# Office hours: when does metal-rich nitride growth form droplets?

**Student:** Nitride growth consumes one metal atom per nitrogen atom. If I supply more metal than active nitrogen, the surplus has to pile up. So every metal-rich film must end up with droplets.

**Lecturer:** That argument leaves out one exit: metal can desorb. Let me state the premises, and then we count atoms.

1. The surface is laterally uniform, and its temperature $T$ and the incident fluxes are constant in time. $J_M$ is the flux of metal atoms that stick, and $J_N$ is the flux of active nitrogen atoms. Both count atoms per area and time, and neither depends on $T$.
2. The film is a nitride with one metal atom per nitrogen atom, and it does not decompose. If mobile metal is present, or if $J_M\ge J_N$, every active nitrogen atom binds one metal atom. If no mobile metal is present and $J_M<J_N$, every arriving metal atom is bound and the surplus nitrogen leaves.
3. Mobile metal forms an adlayer with areal density $n$, where $0\le n\le n_s$. Metal beyond the capacity $n_s$ goes into droplets without a nucleation delay.
4. The adlayer loses metal by desorption at a flux $D(n,T)$. This flux is continuous and strictly increasing in $n$, with $D(0,T)=0$. At saturation it is
$$D(n_s,T)=J_{\rm des}(T)=A\,e^{-E/kT},$$
with positive constants $A$ and $E$. Here $k$ is the Boltzmann constant, and $A$ has the unit of a flux.

**Student:** Then write the balance, but don't count the metal in the film twice.

**Lecturer:** $n$ counts mobile metal, so an atom leaves the count when it is bound into the film. Take $J_M\ge J_N$ and define the excess flux $\Delta J=J_M-J_N$. Without droplets, metal arrives at $J_M$, is bound at $J_N$ and desorbs at $D$:
$$\frac{dn}{dt}=J_M-J_N-D(n,T)=\Delta J-D(n,T).$$

## The flux condition

**Student:** Steady growth means $dn/dt=0$. That gives $D=\Delta J$, an equality. Where does an inequality come from?

**Lecturer:** From the capacity. A steady density $n^*$ satisfies $D(n^*,T)=\Delta J$. Without droplets $n^*\le n_s$, and $D$ increases with $n$, so
$$\Delta J=D(n^*,T)\le D(n_s,T)=J_{\rm des}(T).$$
Adding $J_N$ to both sides gives the necessary condition
$$\boxed{J_M\le J_N+J_{\rm des}(T)}$$

**Student:** Necessary, yes. You haven't shown that a steady state exists when the condition holds.

**Lecturer:** For $0\le\Delta J\le J_{\rm des}$, the value $\Delta J$ lies between $D(0,T)=0$ and $D(n_s,T)=J_{\rm des}$. Since $D$ is continuous, the intermediate value theorem supplies an $n^*$ in $[0,n_s]$ with $D(n^*,T)=\Delta J$. Since $D$ is strictly increasing, there is one such $n^*$. The condition is therefore also sufficient for a droplet-free steady state.

**Student:** You assumed $J_M\ge J_N$. Your boxed condition also admits $J_M<J_N$.

**Lecturer:** In that case any initial adlayer obeys
$$\frac{dn}{dt}=J_M-J_N-D\le-(J_N-J_M)<0,$$
so it is used up within a time $n(0)/(J_N-J_M)$. After that, premise 2 says that all arriving metal is bound. The density stays at $n=0$, and no droplets form. The condition covers this case too.

## Does the adlayer get there?

**Student:** A steady state on paper is not enough. The adlayer could overshoot $n_s$ on its way and drop metal into droplets.

**Lecturer:** To follow the time dependence I add a fifth premise, a desorption flux proportional to density:
$$D(n,T)=J_{\rm des}(T)\,\frac{n}{n_s}.$$
It meets premise 4. The balance is now linear, and with $n(0)=n_0$ its solution is
$$n(t)=n^*+(n_0-n^*)\,e^{-J_{\rm des}t/n_s},\qquad n^*=n_s\frac{\Delta J}{J_{\rm des}}.$$
To check it, differentiate:
$$\frac{dn}{dt}=-\frac{J_{\rm des}}{n_s}(n-n^*)=\Delta J-J_{\rm des}\frac{n}{n_s}.$$
Now write the solution as
$$n(t)=n_0\,e^{-J_{\rm des}t/n_s}+n^*\left(1-e^{-J_{\rm des}t/n_s}\right).$$
The two weights are nonnegative and add up to 1, so $n(t)$ lies between $n_0$ and $n^*$. If $\Delta J\le J_{\rm des}$, both of these are at most $n_s$, and there is no overshoot.

**Student:** And exactly at $\Delta J=J_{\rm des}$? The adlayer is full then. I would call that the first droplet.

**Lecturer:** A full adlayer has $n=n_s$, and a droplet needs metal beyond $n_s$. At equality the full adlayer loses $J_{\rm des}$ and gains $\Delta J=J_{\rm des}$. The surplus is zero, so the equality belongs to the droplet-free side.

**Student:** Now break the condition. I could still grow for a while, because an empty adlayer has room.

**Lecturer:** Yes, for a finite time. For $\Delta J>J_{\rm des}$ and any $n\le n_s$,
$$\frac{dn}{dt}\ge\Delta J-J_{\rm des}>0.$$
Starting from $n=0$, the adlayer is therefore full no later than $n_s/(\Delta J-J_{\rm des})$. With the linear law we get the filling time itself by separating variables:
$$t_d=\int_0^{n_s}\frac{dn}{\Delta J-J_{\rm des}\,n/n_s}
=\frac{n_s}{J_{\rm des}}\ln\frac{\Delta J}{\Delta J-J_{\rm des}}.$$
The denominator stays positive over the whole interval because $\Delta J>J_{\rm des}$. At $t_d$ the density reaches $n_s$, and by premise 3 the surplus starts to feed droplets.

**Student:** At what rate? Droplets evaporate too.

**Lecturer:** At onset the droplets cover no area, so the loss is that of the saturated adlayer. The initial rate of metal transfer into droplets, per surface area, is
$$S=J_M-J_N-J_{\rm des}(T).$$
The boundary is $S=0$. Its position does not depend on $n_s$ or on how existing droplets evaporate.

## The boundary temperature

**Student:** Suppose I keep both fluxes fixed and turn the heater instead. Which side of the boundary is hot?

**Lecturer:** Differentiate the desorption flux:
$$\frac{dJ_{\rm des}}{dT}=\frac{E}{kT^2}\,J_{\rm des}>0.$$
Heating increases the loss, so the droplet-free side is the hot side. For the position, take $0<\Delta J<A$ and start from the condition:
$$A\,e^{-E/kT}\ge\Delta J.$$
Divide by $A>0$ and take the logarithm, which is an increasing function:
$$-\frac{E}{kT}\ge\ln\frac{\Delta J}{A}.$$
Multiplying by $-1$ reverses the inequality:
$$\frac{E}{kT}\le\ln\frac{A}{\Delta J}.$$
The logarithm on the right is positive because $\Delta J<A$. Multiplying by $T$ and dividing by the logarithm therefore preserves the direction:
$$\boxed{T\ge T_b=\frac{E}{k\,\ln\!\big[A/(J_M-J_N)\big]}}$$

**Student:** What happens to this formula if $\Delta J$ is zero, or larger than $A$?

**Lecturer:** As $\Delta J\to0^+$, the logarithm grows without bound and $T_b\to0$. This agrees with the flux condition, since $\Delta J=0$ satisfies $\Delta J\le J_{\rm des}(T)$ at every positive temperature. For $\Delta J\ge A$ there is no boundary temperature, because $J_{\rm des}(T)<A$ at every finite $T$. In that case the model forms droplets at all temperatures.

**Student:** So if I double the excess, do I have to double the temperature?

**Lecturer:** No. Invert the boxed formula:
$$\frac1{T_b}=\frac{k}{E}\left(\ln A-\ln\Delta J\right).$$
Subtract this expression for $\Delta J$ from the one for $2\Delta J$, with $2\Delta J<A$:
$$\frac1{T_b(2\Delta J)}-\frac1{T_b(\Delta J)}=-\frac{k\ln2}{E}.$$
Doubling the excess lowers the reciprocal temperature by a fixed amount, so $T_b$ rises.

## A numerical illustration

**Student:** Put in numbers for indium-polar $c$-plane InN with an indium adlayer at 750 K.

**Lecturer:** I will use a model film of that kind, governed by our five premises. The results belong to the model. The fluxes are set to

- $J_N$ = 5 × 10¹⁴ $\mathrm{cm^{-2}\,s^{-1}}$,
- $J_M$ = 5.1 × 10¹⁴ $\mathrm{cm^{-2}\,s^{-1}}$.

The adlayer parameters are assumed:

- $E$ = 2.4 eV,
- $A$ = 10²⁸ $\mathrm{cm^{-2}\,s^{-1}}$,
- $n_s$ = 2 × 10¹⁵ $\mathrm{cm^{-2}}$.

**Student:** The excess flux is 1.00 × 10¹³ $\mathrm{cm^{-2}\,s^{-1}}$. That is 2 % of the nitrogen flux. Surely the adlayer can get rid of that.

**Lecturer:** Compare it with the desorption flux. At 750 K the saturated adlayer loses
$J_{\rm des}$ = 7.46 × 10¹¹ $\mathrm{cm^{-2}\,s^{-1}}$, which is less than the excess. The condition is violated, and droplets form.

**Student:** When, if I start with an empty adlayer?

**Lecturer:** The filling time is $t_d$ = 208 s. Droplets then start to take up metal at $S$ = 9.25 × 10¹² $\mathrm{cm^{-2}\,s^{-1}}$.

**Student:** So I could use less metal or more heat.

**Lecturer:** Here are both, each with the other conditions fixed.

- **Less metal at 750 K:** the largest droplet-free metal flux is $J_N+J_{\rm des}$ = 5.0075 × 10¹⁴ $\mathrm{cm^{-2}\,s^{-1}}$. The permitted excess is 0.149 % of the nitrogen flux.
- **More heat at the original fluxes:** the boundary temperature is $T_b$ = 806.4 K, so the substrate must be at least 56.4 K hotter.

**Student:** And if I double the original excess?

**Lecturer:** The boundary moves to 822.9 K, a rise of 16.5 K. In this model, growth at 750 K with the original fluxes lies on the droplet side, and growth at or above 806.4 K with the same fluxes has a droplet-free steady state.

The shift of the boundary on doubling the excess can be read from the plot of the saturated desorption flux $J_{\rm des}(T)$, drawn for $E$ = 2.4 eV and $A$ = 10²⁸ $\mathrm{cm^{-2}\,s^{-1}}$, with horizontal lines at the original excess $\Delta J$ = 1.00 × 10¹³ $\mathrm{cm^{-2}\,s^{-1}}$ and at $2\Delta J$. At 750 K the curve lies below both lines, so droplets form in either case. It crosses the lines at 806.4 K and 822.9 K, and from each crossing towards higher temperature the adlayer can lose the corresponding excess.

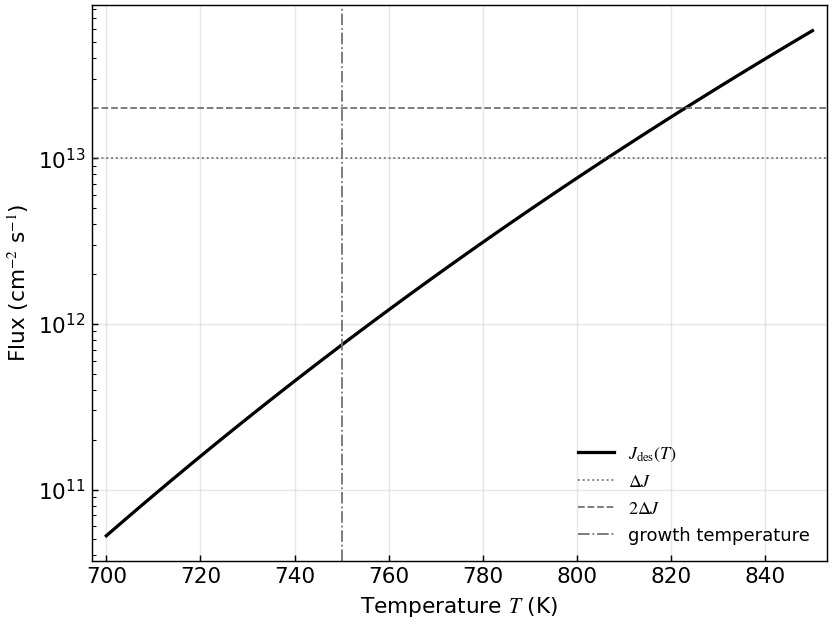

